Dear colleague,

The mean temperature of a heater on your substrate follows from one function, the modal impedance. Its limits show which parameter each heater size measures.

**The recursion**

Take steady conduction in laterally infinite layers, numbered from the top, with thicknesses $t_i$, constant isotropic conductivities $k_i$ and no internal sources. Interfaces have area resistances $r_j$, and the cold plate has a uniform heat-transfer coefficient $h$. Temperatures are measured from that of a uniform coolant.

A mode $\theta(y)J_0(p\rho)$, with height $y$, radius $\rho$ and lateral wavenumber $p$, obeys $\theta''=p^2\theta$. Its impedance $Z=\theta/(k\theta')$, temperature over downward flux, therefore satisfies

$$Z'=1/k-kp^2Z^2.\tag{1}$$

Integrating across a layer that rests on a load $Z_L$ gives

$$Z=Z_0\frac{Z_L+Z_0\tanh pt}{Z_0+Z_L\tanh pt},\qquad Z_0=\frac1{kp}.\tag{2}$$

Start with $Z_L=1/h$ and work upwards. Each interface adds $r_j$, because the flux is continuous and the temperature jumps by $r_j$ times the flux.

**One layer**

With the dimensionless groups $u=pt$ and $B=t/(kZ_L)$, a Biot number, (2) becomes

$$\frac Z{Z_L}=\frac{1+(B/u)\tanh u}{1+(u/B)\tanh u}.$$

Expanding in each regime gives the limit and its leading correction:

| Regime | Expansion |
|---|---|
| Long waves, $u^2\ll\min(1,B)$ | $Z/Z_L\simeq1+B-u^2(1/B+1+B/3)$ |
| Short waves, $u\gg1$ | $Z/Z_0\simeq1+2e^{-2u}(u-B)/(u+B)$ |
| Insulating load, $B\ll u\tanh u$ | $Z/Z_0\simeq\coth u-B/(u\sinh^2u)$ |
| Isothermal load, $B\gg u\coth u$ | $Z/Z_0\simeq\tanh u+u/(B\cosh^2u)$ |
| Fin, $B\to0$ at fixed $s=u^2/B$ | $Z/Z_L\simeq[1+B+Bs^2/(3+3s)]/(1+s)$ |

The insulating regime ends at $B=u\tanh u$, which for small $B$ means $1/p\simeq\sqrt{ktZ_L}$. Differentiating (2) gives

$$\frac{\partial Z}{\partial Z_L}=D=\left(\cosh u+\frac uB\sinh u\right)^{-2},\qquad\frac{\partial Z}{\partial t}=\frac Dk\left(1-\frac{Z_L^2}{Z_0^2}\right).$$

A small $r_j$ or $1/h$ thus reaches the surface multiplied by the factors $D$ of the layers above it; a large one drives the layer above towards the insulating limit. Thickening the top layer lowers a mode's impedance when $k_1pZ_L>1$ and raises it when $k_1pZ_L<1$.

**The stack**

At $p=0$ the resistances add:

$$R_0=\frac1h+R_s,\qquad R_s=\sum_i\frac{t_i}{k_i}+\sum_jr_j.$$

Insert $Z=R(y)-p^2S(y)$ into (1). Successive orders give $R'=1/k$ and $S'=kR^2$, with $S$ zero at the plate and continuous at interfaces. At the surface, $Z=R_0[1-p^2\lambda^2+O(p^4)]$, where

$$\lambda^2=\frac1{R_0}\sum_i\left(k_it_iR_i^2+t_i^2R_i+\frac{t_i^3}{3k_i}\right)$$

and $R_i$ is the area resistance from the underside of layer $i$ to the coolant.

The two terms of $R_0$ are equal at $h=h_*=1/R_s$. As $h\to\infty$ the spreading length $\lambda$ tends to $\lambda_\infty$, found by setting $1/h=0$. For $h\ll h_*$ at fixed $p\lambda$, the fin limit shows that each layer adds $k_it_ip^2$ to $1/Z$, so

$$Z\simeq\frac{R_0}{1+p^2\lambda^2},\qquad R_0\simeq\frac1h,\qquad\lambda^2\simeq\frac1h\sum_ik_it_i.\tag{3}$$

**Heater size**

Let a disc of radius $a$ inject a uniform flux $q$ into an otherwise adiabatic top face. This flux distribution is $qa\int_0^\infty J_1(pa)J_0(p\rho)\,dp$, and $J_0(p\rho)$ averages over the disc to $2J_1(pa)/(pa)$. The mean temperature per unit power is therefore

$$R_{\rm th}=\frac2{\pi a^2}\int_0^\infty Z(p)\,J_1^2(pa)\,\frac{dp}p.\tag{4}$$

By dimensional analysis, $k_1aR_{\rm th}$ is a function of $a/t_1$, $t_i/t_1$, $k_i/k_1$, $k_1r_j/t_1$ and $ht_1/k_1$.

For $a\ll t_1$, split off $1/(k_1p)$ and use $\int_0^\infty J_1^2(x)\,dx/x^2=4/(3\pi)$. The remainder of $Z$ decays exponentially, so there we may put $J_1^2\simeq p^2a^2/4$:

$$R_{\rm th}=\frac8{3\pi^2k_1a}+C+O(a^2),\qquad C=\frac1{2\pi}\int_0^\infty\left(pZ-\frac1{k_1}\right)dp.\tag{5}$$

For large $a$, split off $R_0$ and use $\int_0^\infty J_1^2(x)\,dx/x=1/2$. Since $(R_0-Z)/p^2$ is integrable, $J_1^2$ in the remainder may be replaced by its asymptotic mean $1/(\pi pa)$:

$$R_{\rm th}\simeq\frac{R_0}{\pi a^2}\left(1-\frac\ell a\right),\qquad\ell=\frac2{\pi R_0}\int_0^\infty\frac{R_0-Z}{p^2}\,dp.\tag{6}$$

For $h\to0$ at fixed $a/\lambda$, inserting (3) into (4) gives modified Bessel functions:

$$R_{\rm th}\simeq\frac{R_0}{\pi a^2}\left[1-2I_1(a/\lambda)K_1(a/\lambda)\right].\tag{7}$$

In this limit $\ell=\lambda$, and for $a\ll\lambda$ equation (7) reduces to $R_0[\ln(2\lambda/a)-\gamma+1/4]/(2\pi\lambda^2)$, with Euler's constant $\gamma$. A weakly cooled stack thus passes from $1/a$ through a logarithm to $1/a^2$.

**Numbers**

My model of direct-bonded copper on aluminium nitride has assumed parameters throughout, so the results are the model's. Two metal layers, each 0.3 mm thick with conductivity 400 W/(m K), enclose 0.6 mm of ceramic with 180 W/(m K). Each of the two bonds has 1 mm² K/W, and $h$ is 20000 W/(m² K).

Then $R_0$ is 56.8 mm² K/W and $h_*$ is 1.46 × 10⁵ W/(m² K); the cold plate supplies 88.0% of $R_0$. The lengths are $\lambda$ = 4.18 mm, $\ell$ = 4.13 mm and $\lambda_\infty$ = 0.967 mm. The derivative $\partial Z/\partial t_1$ turns from positive to negative at $p$ = 0.0456 mm⁻¹. The two terms of (5) are equal at $a$ = 0.754 mm, which marks the small-heater crossover; $\ell$ marks the large-heater one. The resistances, in K/W, are:

| $a$ (mm) | Integral (4) | Small heater (5) | Fin (7) | Large heater (6) |
|---|---|---|---|---|
| 0.1 | 7.64 | 7.65 | 2.12 | – |
| 1 | 1.23 | 1.57 | 0.946 | – |
| 5 | 0.282 | – | 0.273 | 0.126 |
| 20 | 0.0361 | – | 0.0359 | 0.0359 |

For your small heaters, plot $R_{\rm th}$ against $1/a$: the limiting slope gives $k_1$, whatever lies beneath. For your large ones, plot $\pi a^2R_{\rm th}$ against $1/a$: the intercept is $R_0$ and the initial slope is $-R_0\ell$. The intercept contains bonds and cooling through the sum $1/h+\sum_jr_j$, so by itself it cannot separate a poor bond from a weak cold plate.

Which of your heaters count as small or large follows from comparing the limits with the integral (4), so the figure shows (5) and (7) against $a$ for the model stack at $h$ = 20000 W/(m² K), with the four tabulated values of (4) as points. The small-heater form matches the integral at 0.1 mm, while the fin form comes close at 5 and 20 mm, beyond $\ell$, where it bends towards $1/a^2$. At 1 mm, between the two marked crossovers, (5) lies too high and (7) too low.

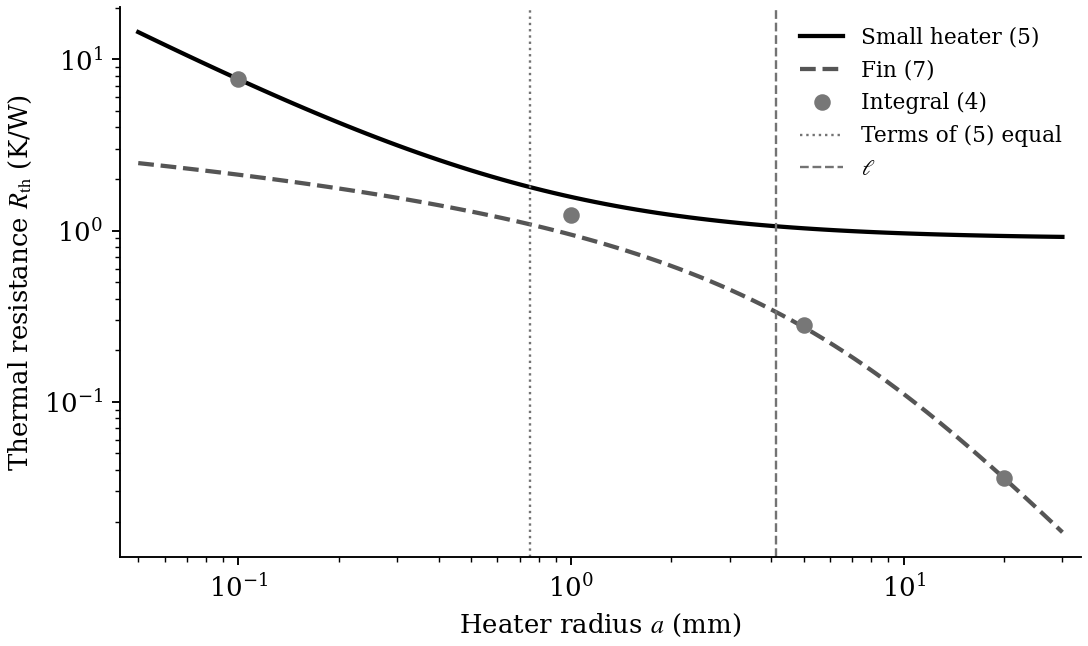

